\section*{Nitride-to-oxide selectivity near silica saturation}

A model stack has LPCVD silicon nitride over thermal silicon oxide and sits in phosphoric acid at 160\,$^\circ$C. The acid holds dissolved silica at number concentration $C$, and fresh acid means $C=0$. At this temperature and acid composition, silica in solution is in equilibrium with the oxide at the saturation concentration $C_s$.

Etch rates are counted positive when a film gets thinner. The nitride etches at rate $R_N>0$, taken to be independent of $C$. The oxide etches at rate $R_{ox}(C)$, with $R_0=R_{ox}(0)>0$ its rate in fresh acid. For $0\le C<C_s$ the selectivity is
\begin{equation}
S(C)=\frac{R_N}{R_{ox}(C)} .
\label{def}
\end{equation}

The goal is to show that
\begin{equation}
S(C)=\frac{R_N}{R_0\,(1-C/C_s)},\qquad 0\le C<C_s ,
\label{goal}
\end{equation}
that $S$ grows without bound as $C$ rises to $C_s$, and that oxide deposits when $C>C_s$. Two routes lead there. The first counts reaction events at the oxide surface. The second solves a diffusion problem in the acid. Cover the text below each question until you have an answer.

\section*{Route 1: counting events at the surface}

Let each SiO$_2$ unit that leaves the oxide become one dissolved silica species, and let the process be reversible. Units detach at a rate $k_f$ per unit area and time. The activities of water and acid are fixed, so $k_f$ is constant. Dissolved species attach at a rate proportional to their concentration at the surface. Stirring is taken to be fast enough that this concentration equals the bulk value $C$.

\textbf{Predict.} What is the net number of units lost per unit area and time?

It is detachment minus attachment:
\begin{equation}
J=k_f-k_rC .
\label{net}
\end{equation}
Here $k_r$ is a velocity, since $k_rC$ must be a number per area and time.

\textbf{Predict.} The two constants come from opposite processes. Which condition ties them together?

At $C=C_s$ the oxide and the solution are in equilibrium, so the net exchange vanishes:
\begin{equation}
0=k_f-k_rC_s\quad\Longrightarrow\quad k_r=\frac{k_f}{C_s}.
\label{balance}
\end{equation}
Inserting this in (\ref{net}) gives
\begin{equation}
J=k_f\left(1-\frac{C}{C_s}\right).
\end{equation}

Next, turn a number of units into a thickness. If one SiO$_2$ unit occupies the volume $\Omega$ in the film, the loss of $J$ units per area and time lowers the surface at the rate $\Omega J$:
\begin{equation}
R_{ox}(C)=\Omega k_f\left(1-\frac{C}{C_s}\right).
\end{equation}
Setting $C=0$ identifies $R_0=\Omega k_f$, and therefore
\begin{equation}
R_{ox}(C)=R_0\left(1-\frac{C}{C_s}\right).
\label{rate1}
\end{equation}
Division of $R_N$ by this rate gives (\ref{goal}).

\textbf{Predict.} Does $S$ approach a large but finite ceiling as $C$ rises to $C_s$?

Test the idea with any proposed ceiling $B>S_0$, where $S_0=R_N/R_0$ is the selectivity in fresh acid. The condition $S>B$ reads
\begin{equation}
\frac{S_0}{1-C/C_s}>B
\quad\Longleftrightarrow\quad
C>C_s\left(1-\frac{S_0}{B}\right).
\label{ceiling}
\end{equation}
The right-hand limit lies below $C_s$ for every finite $B$. There are thus concentrations below saturation at which the ceiling is broken, and $S$ diverges. The nitride rate stays fixed throughout. The divergence comes from the oxide rate going to zero.

For $C>C_s$ attachment exceeds detachment. Then $J<0$, and the oxide thickens at the positive rate $R_0(C/C_s-1)$. The quotient $R_N/R_{ox}$ is negative there and no longer compares two etch rates.

\section*{Route 2: diffusion away from the surface}

Now drop the rate constants. Let the exchange at the oxide surface be so fast that the acid touching the oxide stays at $C_s$. Between the surface and the stirred bulk lies a still layer of fixed thickness $\delta$, in which silica moves by diffusion with constant coefficient $D$. Let $z$ run from the oxide surface into the acid, and let $c(z)$ be the silica concentration.

\textbf{Predict.} In a steady state with no silica created or consumed inside the layer, what shape does $c(z)$ have?

Fick's law gives the flux $-D\,dc/dz$, and conservation makes it the same at every $z$. So
\begin{equation}
D\frac{d^2c}{dz^2}=0,\qquad c(0)=C_s,\qquad c(\delta)=C .
\end{equation}
The solution is a straight line:
\begin{equation}
c(z)=C_s-(C_s-C)\frac{z}{\delta}.
\label{profile}
\end{equation}

\textbf{Predict.} Which way does silica flow when $C<C_s$, and how strongly?

The flux in the direction of increasing $z$, away from the oxide, is
\begin{equation}
J=-D\frac{dc}{dz}=\frac{D\,(C_s-C)}{\delta}.
\label{flux}
\end{equation}
It is positive, so silica leaves the surface. Each species carried away is replaced by one SiO$_2$ unit from the film, of volume $\Omega$. In a time $t$ at fixed $C$ the oxide loses the thickness
\begin{equation}
\Delta h_{ox}=\Omega Jt=\frac{\Omega D\,(C_s-C)}{\delta}\,t .
\end{equation}
Fresh acid with the same layer thickness gives $R_0t=\Omega DC_st/\delta$. The ratio of the two losses is free of $\Omega$, $D$ and $\delta$:
\begin{equation}
\frac{\Delta h_{ox}}{R_0t}=\frac{C_s-C}{C_s}.
\end{equation}

An exposed nitride film loses $\Delta h_N=R_Nt$ in the same time. The selectivity is the ratio of the two thickness losses:
\begin{equation}
S=\frac{\Delta h_N}{\Delta h_{ox}}
=\frac{R_N}{R_0}\,\frac{C_s}{C_s-C}
=\frac{R_N}{R_0\,(1-C/C_s)} .
\label{pole}
\end{equation}

\textbf{Predict.} Halve the remaining gap $C_s-C$. What happens to $S$?

It doubles, because (\ref{pole}) makes the product $(C_s-C)\,S$ equal to the constant $C_sR_N/R_0$. Repeated halving brings $C$ to $C_s$ and carries $S$ past any bound. This is the divergence again, now read as the loss of the concentration difference that drives silica away from the oxide.

For $C>C_s$ the slope of (\ref{profile}) changes sign. Silica diffuses towards the oxide and is built into it, so the film grows.

\section*{Try it with numbers}

Take assumed model rates $R_N=$ 0.08\,nm/s and $R_0=$ 0.002\,nm/s. In fresh acid the selectivity is then $S_0=$ 40.

Let the nitride be uniform, with thickness $h=$ 100\,nm. It clears after the time $h/R_N$, and the oxide below is first exposed at that moment. Continue the etch for a further fraction $f=$ 0.2 of the clearing time, with $C$ held fixed.

\textbf{Predict.} How does the oxide loss depend on $S$?

The exposure lasts $fh/R_N$, so the loss is
\begin{equation}
\Delta h_{ox}=R_{ox}\,\frac{fh}{R_N}=\frac{fh}{S}.
\label{loss}
\end{equation}
The model gives these values:

\begin{center}
\begin{tabular}{ccc}
$C/C_s$ & $S$ & oxide loss (nm)\\
\hline
0 & 40 & 0.500\\
0.5 & 80 & 0.250\\
0.8 & 200 & 0.100\\
0.95 & 800 & 0.0250
\end{tabular}
\end{center}

The selectivity column diverges as $C/C_s$ goes to 1, while the loss column falls linearly to zero.

\textbf{Predict.} Which silica loading gives a target selectivity $S_t=$ 160?

Solving (\ref{goal}) for the concentration gives
\begin{equation}
\frac{C}{C_s}=1-\frac{S_0}{S_t},
\end{equation}
which is 0.750 here. To see how tightly $C$ must be held, differentiate (\ref{goal}):
\begin{equation}
\frac{C}{S}\frac{dS}{dC}=\frac{C}{C_s-C}.
\label{sens}
\end{equation}
At the target this equals 3. That number is the relative change of $S$ per relative change of $C$, for small changes at fixed $C_s$. It grows without bound as $C$ rises to $C_s$, so keeping $S$ within a given relative tolerance demands tighter control of $C$ as the loading approaches saturation.

The selectivity $S$ is plotted against the silica loading $C/C_s$, with $R_N=$ 0.08\,nm/s and $R_0=$ 0.002\,nm/s held fixed. The curve meets the target $S_t=$ 160 at $C/C_s=$ 0.750 and steepens towards saturation, so the same small shift in loading changes $S$ more the closer $C$ is to $C_s$.

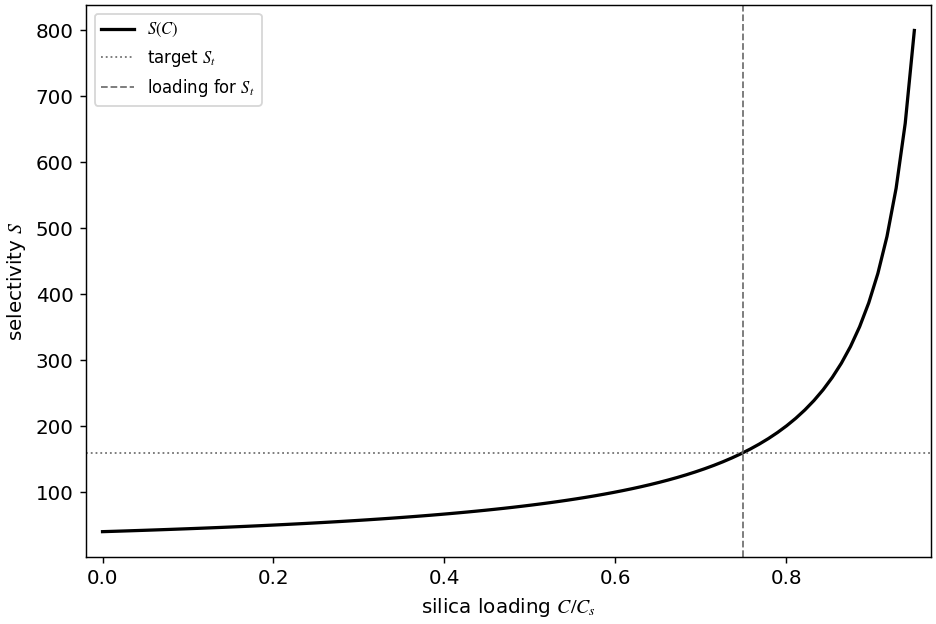

\section*{What each route assumes}

\textbf{Shared premises.}
\begin{itemize}
\item Temperature and acid composition are fixed, apart from the silica content, so $C_s$ is constant.
\item $R_N$ does not depend on $C$.
\item One SiO$_2$ unit exchanges with one dissolved species.
\item Silica released by the nitride affects the oxide through the bulk value $C$.
\item Above saturation, silica joins the existing oxide surface by the same law that governs its removal.
\end{itemize}

\textbf{Route 1 alone} assumes a constant detachment rate, an attachment rate proportional to concentration, and transport fast enough to keep the surface concentration at $C$. Its fresh-acid rate is $R_0=\Omega k_f$.

\textbf{Route 2 alone} assumes surface exchange fast enough to keep the surface concentration at $C_s$, a steady profile, constant $D$, and a still layer whose thickness $\delta$ does not change with $C$. Recession of the oxide surface is left out of the diffusion problem. Its fresh-acid rate is $R_0=\Omega DC_s/\delta$.

The two routes thus place the slow step in different places.

\textbf{Predict.} If surface exchange and diffusion both have finite speed, does the factor $1-C/C_s$ survive?

Let $c_0$ be the surface concentration. By (\ref{net}) and (\ref{balance}), with $c_0$ in place of $C$, the surface releases $k_r(C_s-c_0)$. The layer carries away $D(c_0-C)/\delta$. In a steady state these are equal:
\begin{equation}
J=k_r(C_s-c_0)=\frac{D}{\delta}(c_0-C).
\end{equation}
Write the two concentration drops as $C_s-c_0=J/k_r$ and $c_0-C=J\delta/D$. Their sum eliminates $c_0$:
\begin{equation}
J=\frac{C_s-C}{1/k_r+\delta/D}.
\label{series}
\end{equation}
The denominator does not contain $C$, so $J(C)/J(0)=1-C/C_s$ and (\ref{goal}) holds again, with
\begin{equation}
R_0=\frac{\Omega C_s}{1/k_r+\delta/D}.
\end{equation}
Letting $\delta/D\to0$ recovers Route 1. Letting $1/k_r\to0$ at fixed $C_s$ recovers Route 2. The constants $k_r$ and $\delta/D$ enter (\ref{goal}) through $R_0$, while the divergence comes from the factor $1-C/C_s$.